# When to stop the orbital search at U = 6|F|

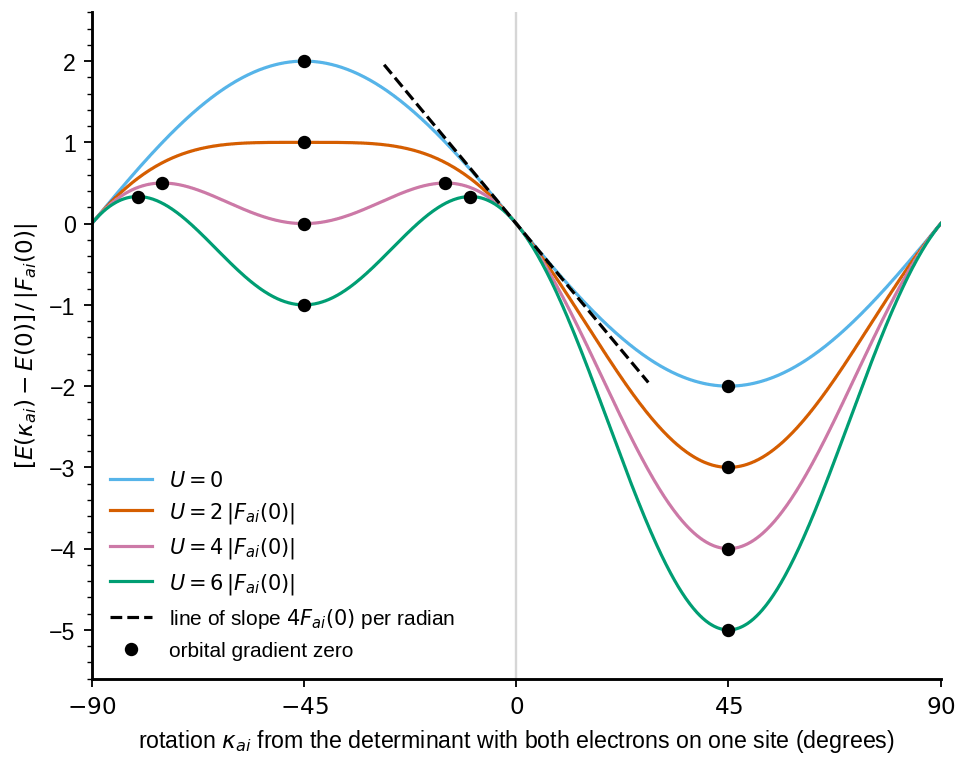

Hi Tomasz,

You asked whether the search in our two-site model can stop as soon as the slope of the energy is zero. For $U=6|F|$, no. Add two checks: the curve must bend upwards there, and the energy must be lower than at the opposite angle. Here is how the figure leads to that rule.

**The angle.** Both electrons share one orbital. At $\kappa=0$ it sits on one site; at $+45^\circ$ and $-45^\circ$ it is spread equally over both, with the two site parts added or subtracted. The energy unit $|F|$ is the strength of the link between the sites, and $U$ is the repulsion when both electrons are on the same site.

**The slope.** At $\kappa=0$ all four curves touch the dashed line. It falls to the right, so a small positive rotation lowers the energy. The repulsion doesn't affect this first step, because it changes only with the square of a small angle.

**The dots.** These mark zero slope. Follow the teal curve and you'll meet four of them. Two are hilltops, which the bending check rejects. Two are valleys, and both pass.

**The colours.** Watch the dots at $-45^\circ$ as $U$ grows. The blue one is on a rounded hill, the orange one on a flat top, and the pink one in a valley. Orange is the border: for any stronger repulsion, a search can settle on the left, and bending alone won't expose it.

**The two valleys.** Spreading the orbital equally leaves the electrons on the same site half the time, so the repulsion falls from $U$ to $U/2$. For teal that saves

$$6|F|-3|F|=3|F|,$$

whichever sign the orbital has. The link between the sites then moves the energy down from $-3$ on one side and up from $-3$ by the same amount on the other. The blue curve has no repulsion, so its two dots show you that amount directly. Apply it to $-3$ and you land on both teal valley dots.

This also means that the vertical distance between the dots at $-45^\circ$ and $+45^\circ$ is the same for every colour. Read it once, and you know what stopping in the left valley would cost at any $U$.

So when the search stops, reverse the sign of the orbital's part on one site, recalculate the energy, and keep the lower result. For teal, that is the valley at $+45^\circ$.

That settles the best orbital that both electrons can share. Giving each electron its own orbital can lower the energy further at this $U$, but that needs a different search.

Best,
Leilani